\section*{Limit point and limit circle at a power singularity}

\subsection*{Conventions}

A particle of reduced mass $\mu$ moves in the central potential $V(r)=\sigma C_n/r^n$, with $C_n>0$ and real $n>2$. The sign $\sigma=+1$ means repulsion, $\sigma=-1$ means attraction, and $\sigma=0$ removes the term. With $z=2\mu E/\hbar^2$ for the energy $E$, the radial equation on $0<r<\infty$ is
\begin{equation}\label{eq:radial}
\tau u\equiv-u''+q(r)u=zu,\qquad
q(r)=\frac{c}{r^2}+\sigma\frac{\beta^{n-2}}{r^n},\qquad
\beta^{n-2}=\frac{2\mu C_n}{\hbar^2}.
\end{equation}
Here $\beta$ is a length and $c$ is a real number. In three dimensions the radial wave function is $u/r$ and $c=l(l+1)$. In two dimensions it is $u/\sqrt r$ and $c=m^2-1/4$, with $m$ the integer angular quantum number. On a one-dimensional half-line $c=0$. A potential $C_2/r^2$ of either sign adds $2\mu C_2/\hbar^2$ to $c$. In each case the norm is that of $L^2(0,\infty)$ with measure $dr$.

We write $\nu=\sqrt{c+1/4}$, taken nonnegative for $c\ge-1/4$ and positive imaginary otherwise, and
\begin{equation}\label{eq:x}
s=\frac{n-2}{2},\qquad
x(r)=\frac1s\Big(\frac{\beta}{r}\Big)^{s},\qquad
k(r)=-x'(r)=\frac1\beta\Big(\frac{\beta}{r}\Big)^{n/2}.
\end{equation}
Thus $k^2=\beta^{n-2}/r^n$, and $x\to\infty$ as $r\to0$. The symbol $r_1$ denotes an arbitrary fixed radius, and a bar denotes complex conjugation. The Wronskian is $W(f,g)=fg'-f'g$; it is constant for two solutions of \eqref{eq:radial} with the same $z$.

An endpoint, $0$ or $\infty$, is \emph{limit circle} if for every complex $z$ all solutions are square integrable near it. It is \emph{limit point} if for every complex $z$ some solution fails to be square integrable near it.

Let $H_0$ be $\tau$ acting on smooth functions of compact support in $(0,\infty)$. Its adjoint $H_0^*$ acts as $\tau$ on all $u\in L^2$ with $u'$ locally absolutely continuous and $\tau u\in L^2$. The deficiency indices $(d_+,d_-)$ count the linearly independent solutions of \eqref{eq:radial} in $L^2(0,\infty)$ for $\operatorname{Im}z>0$ and for $\operatorname{Im}z<0$. By von Neumann's theory they do not depend on the choice of $z$ within each half-plane. The adjoint is symmetric, and $H_0$ has a unique self-adjoint extension, if and only if the indices are $(0,0)$. Indices $(1,1)$ give a one-parameter family of self-adjoint extensions.

\subsection*{Statement}

For the operator \eqref{eq:radial} the endpoint $\infty$ is limit point. The origin is classified as follows.

\textbf{(A) Inverse square, $\sigma=0$.} The origin is limit point if and only if
\begin{equation}\label{eq:threshold}
c\ge\frac34,\qquad\text{that is, $\nu$ is real and }\nu\ge1.
\end{equation}
The deficiency indices are then $(0,0)$. For $c<3/4$ the origin is limit circle and the indices are $(1,1)$.

\textbf{(B) Repulsion, $\sigma=+1$, $n>2$.} The origin is limit point for every real $c$, and the indices are $(0,0)$.

\textbf{(C) Attraction, $\sigma=-1$, $n>2$.} The origin is limit circle for every real $c$, hence for every $l$, and the indices are $(1,1)$. For real $z$, every nonzero real solution behaves as
\begin{equation}\label{eq:asym}
u(r)=A\Big(\frac r\beta\Big)^{n/4}
\left\{\cos\left[\frac{2}{n-2}\Big(\frac\beta r\Big)^{(n-2)/2}+\phi\right]+O(r^s)\right\},
\qquad r\to0,
\end{equation}
with real constants $A\ne0$ and $\phi$.

By (A), the three-dimensional problem with the potential $C_2/r^2$ is limit point at the origin if and only if $2\mu C_2/\hbar^2\ge3/4-l(l+1)$. For the free particle, $l=0$ is therefore limit circle and $l\ge1$ is limit point. In two dimensions the free wave $m=0$ is limit circle and $|m|\ge1$ is limit point, with $|m|=1$ lying on the threshold \eqref{eq:threshold}.

\subsection*{First derivation: closed-form solutions at zero energy}

This route uses two theorems of Weyl, valid for real $q$ continuous on the open interval. The first, Weyl's alternative, states that if all solutions are square integrable near an endpoint for one $z$, the same holds for every $z$. The second states that $d_+=d_-$ equals the number of limit-circle endpoints. It therefore suffices to solve \eqref{eq:radial} at $z=0$ and to inspect both ends.

\paragraph{Inverse square.}
For $\sigma=0$ and $z=0$, the power $u=r^\lambda$ is a solution if $\lambda(\lambda-1)=c$, which gives $\lambda=1/2\pm\nu$. A basis of solutions is
\begin{equation}\label{eq:euler}
\begin{array}{lll}
r^{1/2+\nu}, & r^{1/2-\nu}, & c>-1/4,\\
\sqrt r, & \sqrt r\,\ln(r/r_1), & c=-1/4,\\
\sqrt r\,\cos[|\nu|\ln(r/r_1)], & \sqrt r\,\sin[|\nu|\ln(r/r_1)], & c<-1/4.
\end{array}
\end{equation}
The functions in the last two rows tend to zero at the origin, as does $r^{1/2+\nu}$ in the first, so these are square integrable there. For the remaining function,
\begin{equation}
\int_0^{r_1}r^{1-2\nu}\,dr=\frac{r_1^{2-2\nu}}{2-2\nu}\qquad(0<\nu<1),
\end{equation}
while the integral diverges for $\nu\ge1$. At $\nu=1$, where $c=3/4$, the solution is $r^{-1/2}$ and the divergence is logarithmic. The threshold value thus belongs to the limit-point side, and the origin is classified as in (A).

\paragraph{Reduction to Bessel's equation.}
For $\sigma=\pm1$ put $u=\sqrt r\,y(x)$. From \eqref{eq:x}, $r\,d/dr=-s\,x\,d/dx$ and $(\beta/r)^{n-2}=s^2x^2$. Also
\begin{equation}
u''=r^{-3/2}\left[\Big(r\frac{d}{dr}\Big)^2-\frac14\right]y .
\end{equation}
At $z=0$, equation \eqref{eq:radial} becomes $s^2(x\,d/dx)^2y=(\nu^2+\sigma s^2x^2)y$, or
\begin{equation}\label{eq:bessel}
x^2\frac{d^2y}{dx^2}+x\frac{dy}{dx}-(\sigma x^2+p^2)y=0,\qquad
p=\frac{\nu}{s}=\frac{2\nu}{n-2}.
\end{equation}
This is the modified Bessel equation for repulsion and Bessel's equation for attraction. For $c=l(l+1)$ the order is $p=(2l+1)/(n-2)$. The origin corresponds to large $x$, where the expansions of the Bessel functions hold for any fixed complex order. Their common factor $x^{-1/2}$ combines with $\sqrt r$ into
\begin{equation}\label{eq:envelope}
\sqrt{r/x}=\sqrt{s\beta}\,(r/\beta)^{n/4},
\end{equation}
because $(1+s)/2=n/4$.

\paragraph{Repulsion.}
The large-argument forms of $I_p$ and $K_p$, with \eqref{eq:envelope}, give
\begin{align}
\sqrt r\,I_p(x)&=\sqrt{\frac{s\beta}{2\pi}}\Big(\frac r\beta\Big)^{n/4}\mathrm e^{x}\,[1+O(1/x)],\\
\sqrt r\,K_p(x)&=\sqrt{\frac{\pi s\beta}{2}}\Big(\frac r\beta\Big)^{n/4}\mathrm e^{-x}\,[1+O(1/x)].
\end{align}
Since $x$ is a positive power of $1/r$, the factor $\mathrm e^{x}$ outgrows every power of $1/r$. The first solution is therefore not square integrable at the origin, whatever the value of $p$. The origin is limit point, as stated in (B).

\paragraph{Attraction.}
With $\theta=p\pi/2+\pi/4$, the solutions are
\begin{align}
\sqrt r\,J_p(x)&=\sqrt{\frac{2s\beta}{\pi}}\Big(\frac r\beta\Big)^{n/4}[\cos(x-\theta)+O(1/x)],\label{eq:J}\\
\sqrt r\,Y_p(x)&=\sqrt{\frac{2s\beta}{\pi}}\Big(\frac r\beta\Big)^{n/4}[\sin(x-\theta)+O(1/x)].
\end{align}
Both are $O(r^{n/4})$ and hence square integrable at the origin, which is limit circle. At leading order $c$ enters through the constant $\theta$ and leaves the power of $r$ unchanged. Two independent linear combinations are
\begin{equation}\label{eq:u12}
u_1=(r/\beta)^{n/4}[\cos x+O(1/x)],\qquad
u_2=(r/\beta)^{n/4}[\sin x+O(1/x)].
\end{equation}

To reach \eqref{eq:asym} at nonzero energy, let $u$ solve \eqref{eq:radial} for any $z$ and define
\begin{equation}
b_1(r)=\frac{W(u,u_2)}{W(u_1,u_2)},\qquad
b_2(r)=-\frac{W(u,u_1)}{W(u_1,u_2)}.
\end{equation}
Then $u=b_1u_1+b_2u_2$ and $u'=b_1u_1'+b_2u_2'$. The differential equations for $u$ and $u_j$ give
\begin{equation}
\frac{d}{dr}W(u,u_j)=z\,u\,u_j .
\end{equation}
By Weyl's alternative $u$ is square integrable near the origin, so the right side is integrable by the Cauchy--Schwarz inequality. Hence $b_1$ and $b_2$ have finite limits at $r=0$. It follows that $u=O(r^{n/4})$, and a second use of the same equation gives $b_j(r)-b_j(0)=O(r^{n/2+1})$.

The two limits cannot both vanish for a nonzero $u$. Indeed, an independent solution $\tilde u$ with the same $z$ has coefficients $\tilde b_j$ with finite limits, and the nonzero constant $W(u,\tilde u)$ equals $(b_1\tilde b_2-b_2\tilde b_1)W(u_1,u_2)$. For real $u$ the limits are real by \eqref{eq:u12}. Writing $b_1(0)=A\cos\phi$ and $b_2(0)=-A\sin\phi$, and using $1/x=O(r^s)$, gives \eqref{eq:asym}.

\paragraph{Infinity and the indices.}
For $\sigma=0$ the solution $r^{1/2+\nu}$ has a modulus that grows at least as fast as $\sqrt r$. For $\sigma=\pm1$ the limit $r\to\infty$ is $x\to0$. There $|Y_p|$ and $K_p$ diverge if $p$ is real, while $|J_p|$ and $|I_p|$ tend to the nonzero constant $1/|\Gamma(1+p)|$ if $p$ is imaginary. In each case some solution grows at least as fast as $\sqrt r$, so infinity is limit point. The number of limit-circle endpoints is then $0$ or $1$ according to the type of the origin. Weyl's second theorem gives the indices in (A), (B) and (C).

Which zero-energy solutions keep a finite norm as the lower limit $\epsilon$ of the integral approaches the origin? For the more singular inverse-square solution $u=(r/r_1)^{1/2-\nu}$, the plotted integral levels off at $c=0$ and $c=5/16$ (limit circle), but grows logarithmically at the threshold $c=3/4$ and as $1/\epsilon$ at $c=2$ (limit point). With the same $c=2$ and an attraction with $n=4$ and $\beta=r_1$, the integral for $u=\sqrt{\pi r/(2\beta)}\,Y_{3/2}(\beta/r)$ levels off again, as (C) requires of every solution.

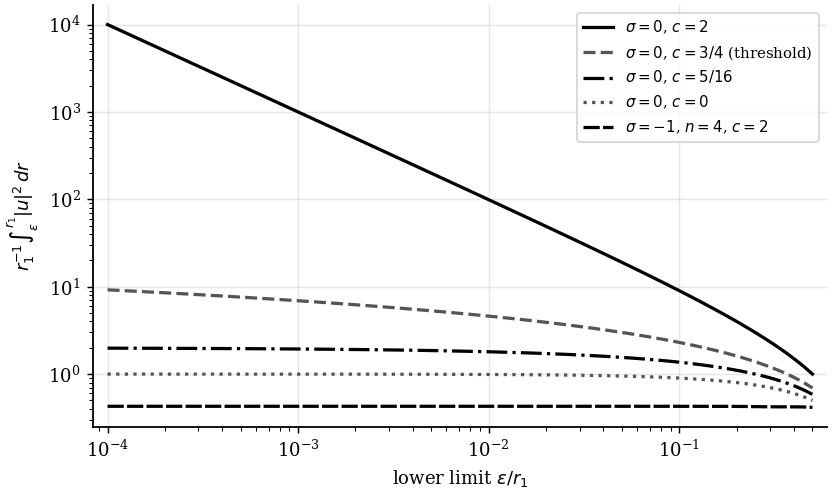

\subsection*{Second derivation: inequalities at complex energy}

This route bounds the solutions for complex $z$ directly from the differential equation. It uses neither Weyl's theorems nor Bessel functions.

\paragraph{Step 1: the indices are at most one.}
On $[r_1,\infty)$ the function $q$ is bounded. If a solution $u$ is square integrable there, so is $u''=(q-z)u$. Integration by parts gives
\begin{equation}
\tfrac12\big(|u|^2\big)'(r)=\text{const}+\int_{r_1}^{r}\big(|u'|^2+\operatorname{Re}\bar uu''\big)\,dr' .
\end{equation}
If $\int|u'|^2dr$ diverged, the left side would tend to $+\infty$, which contradicts the square integrability of $u$. So $u'$ is square integrable as well. The Wronskian of two such solutions is then both constant and integrable on an infinite interval, and must vanish. For every $z$ at most one independent solution is square integrable at infinity, so this endpoint is limit point. Since $q$ is real, conjugation maps solutions for $z$ to solutions for $\bar z$. Therefore $d_+=d_-\le1$.

\paragraph{Step 2: the origin decides between zero and one.}
Suppose that for some $z$ all solutions are square integrable near the origin, and choose two with $W(v_1,v_2)=1$. Let $\eta$ be a smooth real function equal to $1$ near the origin and to $0$ for $r\ge r_1$. The functions $g_1=\eta\bar v_1$ and $g_2=\eta v_2$ lie in the domain of $H_0^*$, and
\begin{equation}\label{eq:form}
\int_0^\infty\big(\bar g_1\,\tau g_2-\overline{\tau g_1}\,g_2\big)\,dr
=-\Big[W(\bar g_1,g_2)\Big]_0^\infty=1 .
\end{equation}
Thus $H_0^*$ is not symmetric, and by Step 1 the indices are $(1,1)$. By contraposition, indices $(0,0)$ imply that the origin is limit point.

\paragraph{Step 3: a lower bound on $q$ gives limit point.}
Assume that for some constant $M\ge0$
\begin{equation}\label{eq:lower}
q(r)\ge\frac{3}{4r^2}-M\qquad\text{for all }r>0.
\end{equation}
For $\sigma=0$ and $c\ge3/4$ this holds with $M=0$. For $\sigma=+1$ and any $c$, the continuous function $q-3/(4r^2)$ tends to $+\infty$ at the origin, because $n>2$, and to zero at infinity. It is therefore bounded below, and \eqref{eq:lower} holds again.

For a continuous, piecewise smooth $g$ of compact support in $(0,\infty)$, expansion of the square and one integration by parts give Hardy's inequality,
\begin{equation}\label{eq:hardy}
\int_0^\infty\Big(|g'|^2-\frac{|g|^2}{4r^2}\Big)dr
=\int_0^\infty\Big|g'-\frac{g}{2r}\Big|^2dr\ge0 .
\end{equation}
Let $u\in L^2(0,\infty)$ solve \eqref{eq:radial} with $\delta=-M-\operatorname{Re}z>0$. Take a real function $f$ of the same class as $g$, multiply \eqref{eq:radial} by $f^2\bar u$, integrate by parts and take the real part. Since $\operatorname{Re}[(f^2\bar u)'u']=|(fu)'|^2-f'^2|u|^2$, the result is
\begin{equation}\label{eq:local}
\int_0^\infty\Big[|(fu)'|^2+(q-\operatorname{Re}z)f^2|u|^2\Big]dr=\int_0^\infty f'^2|u|^2\,dr .
\end{equation}
Apply \eqref{eq:hardy} to $g=fu$ and insert \eqref{eq:lower}. The coefficients $1/4$ and $3/4$ add to one, so
\begin{equation}\label{eq:key}
\delta\int_0^\infty f^2|u|^2\,dr\le\int_0^\infty\Big(f'^2-\frac{f^2}{r^2}\Big)|u|^2\,dr .
\end{equation}
The bracket on the right vanishes wherever $f=r$. For $0<2\epsilon<L$ choose
\begin{equation}
f(r)=\begin{cases}
2(r-\epsilon), & \epsilon\le r\le2\epsilon,\\
r, & 2\epsilon\le r\le L,\\
2L-r, & L\le r\le2L,
\end{cases}
\end{equation}
and $f=0$ elsewhere. The slopes on the outer pieces are $2$ and $-1$, and \eqref{eq:key} yields
\begin{equation}
\delta\int_{2\epsilon}^{L}r^2|u|^2\,dr\le4\int_\epsilon^{2\epsilon}|u|^2\,dr+\int_L^{2L}|u|^2\,dr .
\end{equation}
Because $u\in L^2$, the right side tends to zero as $\epsilon\to0$ and $L\to\infty$. Hence $u=0$. The region $\operatorname{Re}z<-M$ contains points of both half-planes, so the indices are $(0,0)$, and by Step 2 the origin is limit point. This proves (B) and the part of (A) with $c\ge3/4$, including equality.

\paragraph{Step 4: a growth bound for $c<3/4$.}
Let $\sigma=0$, so that $\nu^2=c+1/4$ is a real number less than $1$. Put $t=\ln(r_1/r)$ and $u=\sqrt r\,w(t)$, and denote $d/dt$ by a dot. Equation \eqref{eq:radial} becomes
\begin{equation}
\ddot w=(\nu^2-zr^2)\,w,\qquad r=r_1\mathrm e^{-t}.
\end{equation}
Define $G=|\dot w|^2+\omega^2|w|^2$, where $\omega>0$ and $\omega^2=\max(1,-\nu^2)$. Using $2\omega|w||\dot w|\le G$ we find
\begin{equation}
\dot G=2\operatorname{Re}\big[(\nu^2+\omega^2-zr^2)\,w\,\dot{\bar w}\big]
\le\Big(\gamma+\frac{|z|r^2}{\omega}\Big)G,
\end{equation}
with
\begin{equation}
\gamma=\frac{|\nu^2+\omega^2|}{\omega}=\max\Big(c+\frac54,\,0\Big).
\end{equation}
Since $\int_0^\infty r^2dt=r_1^2/2$, Gronwall's inequality gives $G(t)\le G_1\mathrm e^{\gamma t}$ for $t\ge0$, where $G_1=G(0)\exp[|z|r_1^2/(2\omega)]$. The condition $c<3/4$ means $\gamma<2$, and so
\begin{equation}
\int_0^{r_1}|u|^2dr=r_1^2\int_0^\infty\mathrm e^{-2t}|w|^2dt
\le\frac{r_1^2\,G_1}{\omega^2(2-\gamma)}<\infty .
\end{equation}
This holds for every solution and every $z$. The origin is limit circle, the indices are $(1,1)$ by Step 2, and (A) is complete.

\paragraph{Step 5: an amplitude bound for attraction.}
Let $\sigma=-1$ and introduce the comparison waves $\chi_\pm=(r/\beta)^{n/4}\mathrm e^{\pm ix}$. Their envelope is proportional to $k^{-1/2}$, so the imaginary cross terms cancel in $\chi_\pm''/\chi_\pm$, leaving
\begin{equation}
\chi_\pm''=\Big[-k^2+\frac{n(n-4)}{16r^2}\Big]\chi_\pm,\qquad
W(\chi_+,\chi_-)=\frac{2i}{\beta}.
\end{equation}
A solution $u$ of \eqref{eq:radial} obeys the same differential equation with the additional term $\Delta\,u$ on the right, where
\begin{equation}
\Delta(r)=\frac{c-n(n-4)/16}{r^2}-z .
\end{equation}
Define the amplitudes $B_\pm=\pm(\beta/2i)\,W(u,\chi_\mp)$, so that
\begin{equation}\label{eq:B}
u=B_+\chi_++B_-\chi_-,\qquad u'=B_+\chi_+'+B_-\chi_-' .
\end{equation}
From $W(u,\chi_\mp)'=-\Delta\,u\chi_\mp$ it follows that
\begin{equation}
B_\pm'=\pm\frac{i\beta}{2}\,\Delta\,\chi_\mp u .
\end{equation}
With $S=|B_+|+|B_-|$ we have $|u|\le(r/\beta)^{n/4}S$, and hence
\begin{equation}\label{eq:h}
|B_+'|+|B_-'|\le h(r)\,S,\qquad h(r)=\beta\,|\Delta(r)|\,(r/\beta)^{n/2}.
\end{equation}
Near the origin $h=O(r^{n/2-2})$, which is integrable because $n>2$, and $\int_0^rh\,dr'=O(r^s)$. Put $Q=\int_0^{r_1}h\,dr$. Gronwall's inequality, applied in both directions, gives
\begin{equation}
S(r_1)\,\mathrm e^{-Q}\le S(r)\le S(r_1)\,\mathrm e^{Q},\qquad 0<r\le r_1 .
\end{equation}
The upper bound makes every solution $O(r^{n/4})$, for every $z$ and $c$. The origin is limit circle, and the indices are $(1,1)$ by Step 2.

By \eqref{eq:h} the amplitudes have limits, with $B_\pm(r)=B_\pm(0)+O(r^s)$. The lower bound shows that the limits do not both vanish for a nonzero solution. For real $u$ we have $B_-=\bar B_+$, and setting $B_+(0)=\tfrac12A\,\mathrm e^{i\phi}$ in \eqref{eq:B} gives \eqref{eq:asym}. This completes (C).

\subsection*{What each route assumes}

Both routes take a single radial channel with a real, local, energy-independent potential that is continuous on $(0,\infty)$. Both take the singular form to hold down to $r=0$, and both use the norm $\int|u|^2dr$.

The first route assumes that $q$ has the form \eqref{eq:radial} on the whole half-line, since the solutions \eqref{eq:euler} and the reduction \eqref{eq:bessel} depend on that form. It takes as known the behaviour of Bessel functions at large and small argument. It relies on Weyl's alternative to pass from $z=0$ to every $z$, and on Weyl's second theorem to obtain the indices. The value $3/4$ arises as the $c$ for which the more singular solution is $r^{-1/2}$. The condition $n>2$ makes the origin correspond to large argument.

The second route takes as known von Neumann's theory and Gronwall's inequality. Of $q$ it requires boundedness on $[r_1,\infty)$ and one further property in each case: the lower bound \eqref{eq:lower} in Step 3, boundedness of $q-c/r^2$ near the origin in Step 4, and integrability of $h$ in Step 5. The value $3/4$ arises in Step 3 as $1-1/4$, the squared slope of $f=r$ less the Hardy constant. Step 4 shows that this value cannot be lowered.

The second route therefore covers more potentials. Adding a bounded, real, continuous function $q_1$ to $q$ changes $M$ in Step 3 and replaces $z$ by the bounded function $z-q_1$ in Steps 4 and 5, so (A), (B) and (C) persist. In case (C), $q_1$ may also be unbounded at the origin, provided that $\int_0^{r_1}r^{n/2}|q_1|\,dr$ is finite; the remainder in \eqref{eq:asym} is then $o(1)$. For $n=4$ this admits any added term proportional to $r^{-j}$ with $0<j<3$.

\subsection*{The phase as boundary condition}

When the origin is limit circle and infinity is limit point, the self-adjoint extensions are the restrictions of $H_0^*$ by the condition $W(u,v)\to0$ as $r\to0$, where $v$ is a nonzero real solution at $z=0$. This is the standard boundary-condition theorem of singular Sturm--Liouville theory. In case (C) let $v$ have amplitude $1$ and phase $\phi_0$ in \eqref{eq:asym}, and let $u$ be a real solution at any real energy with amplitude $A$ and phase $\phi$. Equation \eqref{eq:B}, applied to both, gives
\begin{equation}
\lim_{r\to0}W(u,v)=\frac{A}{\beta}\sin(\phi_0-\phi).
\end{equation}
The extensions are thus labelled by $\phi_0$ modulo $\pi$, and all eigenfunctions of one extension share this phase. Each partial wave is a separate operator and needs its own $\phi_0$, which is not determined by $C_n$ and $\mu$.

\subsection*{A model of Na$^+$ and Na}

Treat the ion and the atom as distinguishable particles in one channel, each of mass 23 u, so that $\mu$ is 11.5 u. Give the atom an assumed polarizability volume $\alpha_v$ of 24 \AA$^3$; the numbers below belong to this model. The field $\mathcal E=e/(4\pi\varepsilon_0r^2)$ of the ion lowers the energy of the atom by $2\pi\varepsilon_0\alpha_v\mathcal E^2$, so
\begin{equation}
V=-\frac{C_4}{r^4},\qquad C_4=\frac{\alpha_ve^2}{8\pi\varepsilon_0},\qquad
\beta=\frac{\sqrt{2\mu C_4}}{\hbar},\qquad E_4=\frac{\hbar^2}{2\mu\beta^2}.
\end{equation}
This gives $C_4$ = 173 eV\,\AA$^4$, $\beta$ = 97.5 nm and $E_4/k_B$ = 2.22 $\mu$K. Here $s=1$, $x=\beta/r$ and $p=l+1/2$.

For $l\ge1$ the effective potential has a barrier of height $E_4\,l^2(l+1)^2/4$ at $r=\beta\sqrt{2/[l(l+1)]}$. Inside the barrier the attraction dominates, and by (C) every partial wave is limit circle. The zero-energy solution $\sqrt r\,J_{l+1/2}(\beta/r)$ falls as $r^{-l}$ at large $r$, while an independent solution grows as $r^{l+1}$. By \eqref{eq:J}, a wave with $l\ge1$ therefore has a normalizable state at $E=0$ if and only if $\phi_0=-(l+1)\pi/2$ modulo $\pi$.

For $l=0$ the zero-energy solution is $u=r\cos(\beta/r+\phi_0)$ at all $r$. At large $r$ it approaches $r\cos\phi_0-\beta\sin\phi_0$. The scattering length $a$, defined by $u\propto r-a+o(1)$, is then
\begin{equation}
a=\beta\tan\phi_0 ,
\end{equation}
and takes every real value as the extension is varied.

Now cut the potential off by a hard wall at $r_0$. The zero-energy solution that vanishes there is $r\sin(\beta/r_0-\beta/r)$, with phase $\pi/2-\beta/r_0$. By Sturm's oscillation theorem, its zeros beyond the wall count the $N$ bound states with $l=0$. For noninteger $\beta/(\pi r_0)$,
\begin{equation}
a=\beta\cot\frac{\beta}{r_0},\qquad N=\Big\lfloor\frac{\beta}{\pi r_0}\Big\rfloor .
\end{equation}
Three assumed wall radii give the following values.
\begin{center}
\begin{tabular}{ccc}
\hline
$r_0$ (nm) & $a$ (nm) & $N$\\
\hline
0.300 & 13.0 & 103\\
0.301 & 261 & 103\\
0.302 & −112 & 102\\
\hline
\end{tabular}
\end{center}
Moving the wall inward by $\pi r_0^2/(\beta+\pi r_0)$, which is 2.87 pm for the first row, raises $\beta/r_0$ by $\pi$. This adds one bound state and carries $a$ through all real values. As $r_0\to0$, $N$ grows without bound and $a$ has no limit.

For the repulsive potential $+C_4/r^4$ the solution vanishing at the wall is $r\sinh(\beta/r_0-\beta/r)$, so $a=\beta\coth(\beta/r_0)$. As $r_0\to0$ this tends to $\beta$, the scattering length of the solution $r\,\mathrm e^{-\beta/r}$ that square integrability at the origin selects in the limit-point case (B).